**Data.** A model solder paste is held at constant temperature in nitrogen with 500 ppm O₂. The readings below are made for this exercise and rounded to one decimal. They give $h$, the number of SnO units per area of solder surface.

| Reading | $t$ / s | $h$ / nm⁻² |
|---|---|---|
| $h_0$ | 0 | 58.0 |
| $h_1$ | 125 | 7.6 |
| $h_2$ | 180 | 32.1 |
| $h_3$ | 240 | 63.5 |

The errors are independent, with standard deviation $\sigma=$ 0.3 nm⁻², rounding included. The times carry no error.

**Task.** Infer the oxide growth rate $J$, the initial activator reserve $a_0$ and the rate constant $k$, each with its standard error.

Each quoted line below is a step of the solution, and the comment beside it supplies the reasoning.

> $h'=J-kah,\qquad a'=-nkah$

*What is being counted.* Here $a$ is the number of activator molecules per area, and a prime is a time derivative. The constants $J$, $k$, $n$ are positive. The activator is a monocarboxylic acid that is lost through one assumed reaction,

$$\mathrm{SnO+2\,RCOOH\to Sn(OOCR)_2+H_2O},$$

so $n=$ 2. The model further assumes that $J$ depends neither on $h$ nor on $a$.

> $t_0=(a_0/n-h_0)/J$

*Why this time needs no $k$.* The reaction term cancels in $(h-a/n)'=J$. Integration gives

$$h-\frac an=J(t-t_0).$$

At $t_0$ the activator has not vanished: what remains, $a=nh$, is just enough to remove the oxide then present if growth stopped.

> $h=J(t-t_0)+b,\qquad b=a/n$

*How the nonlinear equation becomes linear.* Put $\tau=t-t_0$. Then $b'=-knb(b+J\tau)$, and $u=1/b$ obeys $u'=kn+knJ\tau u$. Define

$$w=\frac1{\sqrt{knJ}},\qquad s=Jw=\sqrt{\frac J{kn}},\qquad x=\frac\tau w .$$

The integrating factor $e^{-x^2/2}$ gives

$$u=e^{x^2/2}\left[\frac n{a_0}e^{-t_0^2/2w^2}+\frac1s\int_{-t_0/w}^{x}e^{-y^2/2}\,dy\right].$$

> For a large initial reserve, $h(t_0)=\sqrt{2J/(\pi kn)}$

*Large compared with what.* The condition is $t_0/w\to\infty$. Since $a_0/n=h_0+Jt_0\ge Jt_0$, the first term in the bracket then vanishes, and the integral starts at $-\infty$. Hence

$$h=sH(x),\quad H=x+r,\quad r(x)=\sqrt{\frac2\pi}\,\frac{e^{-x^2/2}}{1+\operatorname{erf}(x/\sqrt2)} .$$

At $x=0$ this is $h(t_0)=s\sqrt{2/\pi}$, the quoted result. The initial oxide $h_0$ enters through $t_0$ alone.

> The change to bare growth has a width of order $w=1/\sqrt{knJ}$

*What the width measures.* Differentiation gives $r'=-rH$, so

$$\frac{h'}J=H'(x)=1-rH .$$

The growth rate equals $J/10$ at $x=$ −2.26 and $9J/10$ at $x=$ 2.08. These two points are 4.34 $w$ apart. At $t_0$ itself the rate is $(1-2/\pi)J$.

> Readings 2 and 3 give $J$ and $t_0$

*Why two points suffice.* As $x\to\infty$, $r\to0$ and $h\to J(t-t_0)$. Treating both readings as lying on this line,

$$J=\frac{h_3-h_2}{t_3-t_2},\qquad t_0=t_2-\frac{h_2}J .$$

The results are $J=$ 0.523 nm⁻² s⁻¹ and $t_0=$ 119 s. The reserve follows from $a_0=n(h_0+Jt_0)$ and is 240 nm⁻².

> Reading 1 gives $k$

*No reading at $t_0$ is needed.* Extend the late line back to $t_1$, where its height is $\ell=J(t_1-t_0)=$ 3.32 nm⁻². Since $x_1=\ell/s$, the unknown $s$ satisfies

$$\ell+s\,r(\ell/s)=h_1 .$$

The derivative of the left side with respect to $s$ is

$$D=H-xH'=r(1+xH).$$

For $\ell>0$ it is positive. The left side rises from $\ell$ at $s\to0$ without bound, so $h_1>\ell$ guarantees one root. It is $s=$ 7.81 nm⁻², and

$$k=\frac J{ns^2}$$

is 0.00429 nm² s⁻¹. Consequently $h(t_0)=$ 6.23 nm⁻² and $w=$ 14.9 s.

*Checking the two limits.* At $t_2$ the inferred parameters leave $b=$ 6.7 × 10⁻⁴ nm⁻², less than $\sigma/100$. Since $b'<0$, the remainder at $t_3$ is smaller still. The formula with the finite starting time returns $h(t_1)=$ 7.60 nm⁻², in agreement with $h_1$.

Reading 1 lies in the rounded bend, above the extended late line, whereas readings 2 and 3 lie where the curve and the line have merged. The curve is the large-reserve result $h=sH(x)$ with the inferred $J=$ 0.523 nm⁻² s⁻¹, $t_0=$ 119 s and $k=$ 0.00429 nm² s⁻¹, and with $n=$ 2. For comparison, a sharp change is drawn with the same $J$ and $t_0$: zero oxide before $t_0$ and $J(t-t_0)$ after it.

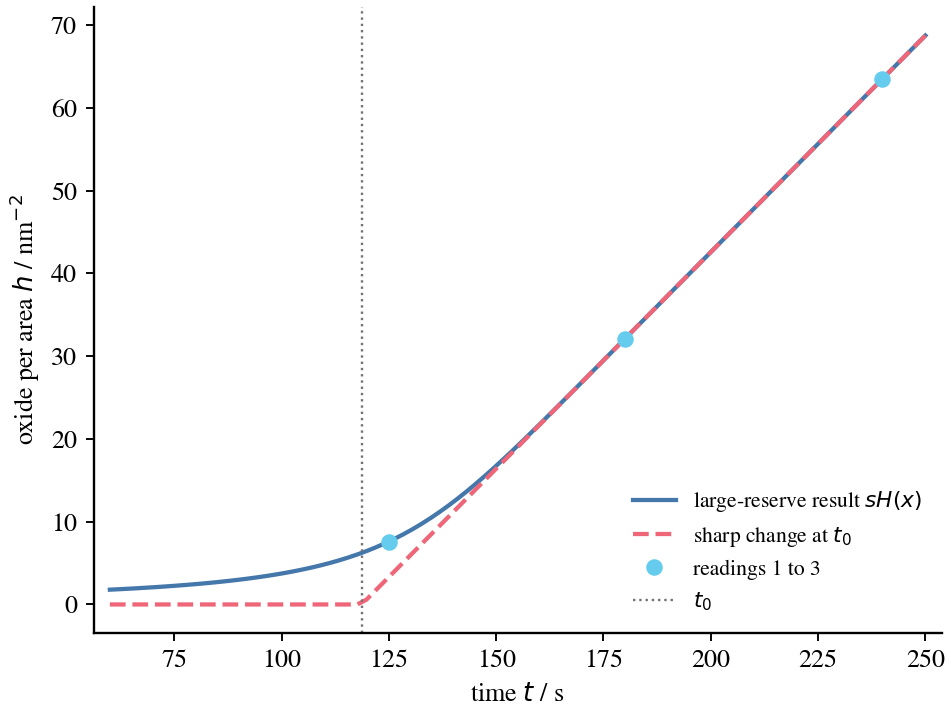

> Errors in $J$, $t_0$ and $a_0$

*Extrapolation multiplies errors.* Let $\Delta=t_3-t_2$, $p=t_2/\Delta$ and $q_0=(t_2-t_0)/\Delta$. Because $Jt_0=ph_3-(1+p)h_2$, the independent reading errors give

$$\sigma_J=\frac{\sqrt2\,\sigma}\Delta,\qquad \sigma_{a_0}=n\sigma\sqrt{1+p^2+(1+p)^2}.$$

To first order, $\delta t_0=-[(1+q_0)\delta h_2-q_0\delta h_3]/J$, hence

$$\sigma_{t_0}=\frac\sigma J\sqrt{(1+q_0)^2+q_0^2}.$$

> Error in $k$

*The errors of $J$ and $s$ are correlated.* Both quantities use $h_2$ and $h_3$, so the error must be traced to the separate readings. With $q=(t_2-t_1)/\Delta$,

$$\delta\ell=(1+q)\delta h_2-q\,\delta h_3,\qquad \delta s=\frac{\delta h_1-H'\delta\ell}D ,$$

where $H'$ and $D$ are taken at $x_1$. From $\ln k=\ln J-2\ln s-\ln n$ one obtains $\delta k/k=c_1\delta h_1+c_2\delta h_2+c_3\delta h_3$, with

$$c_1=-\frac2{sD},\qquad c_2=-\frac1{h_3-h_2}+\frac{2H'(1+q)}{sD},$$

$$c_3=\frac1{h_3-h_2}-\frac{2H'q}{sD}.$$

Therefore $\sigma_k/k=\sigma\sqrt{c_1^2+c_2^2+c_3^2}$, which is 13 %. Adding the errors of $J$ and $s$ as if independent would give 14 %. Of the three readings, $h_1$ contributes most.

**Answer for the model paste.**

| Quantity | Value | Standard error |
|---|---|---|
| $J$ / (nm⁻² s⁻¹) | 0.523 | 0.0071 |
| $t_0$ / s | 119 | 1.3 |
| $a_0$ / nm⁻² | 240 | 3.1 |
| $k$ / (nm² s⁻¹) | 0.00429 | 5.6 × 10⁻⁴ |
| $h(t_0)$ / nm⁻² | 6.23 | 0.43 |

The last error is $\sigma_{h(t_0)}=\sqrt{2/\pi}\,(\sigma/D)\sqrt{1+H'^2[(1+q)^2+q^2]}$.

> The same paste at 100 ppm O₂

*Less oxygen delays exhaustion and broadens it.* Add the premise that $J$ is proportional to the O₂ fraction, and keep $k$, $n$, $a_0$ and $h_0$. Then $t_0\propto1/J$, $w\propto1/\sqrt J$ and $h(t_0)\propto\sqrt J$. The model predicts $t_0=$ 593 s, $w=$ 33.4 s and $h(t_0)=$ 2.79 nm⁻². The ratio $t_0/w$ grows as $1/\sqrt J$, so the large-reserve condition is met more closely than at 500 ppm.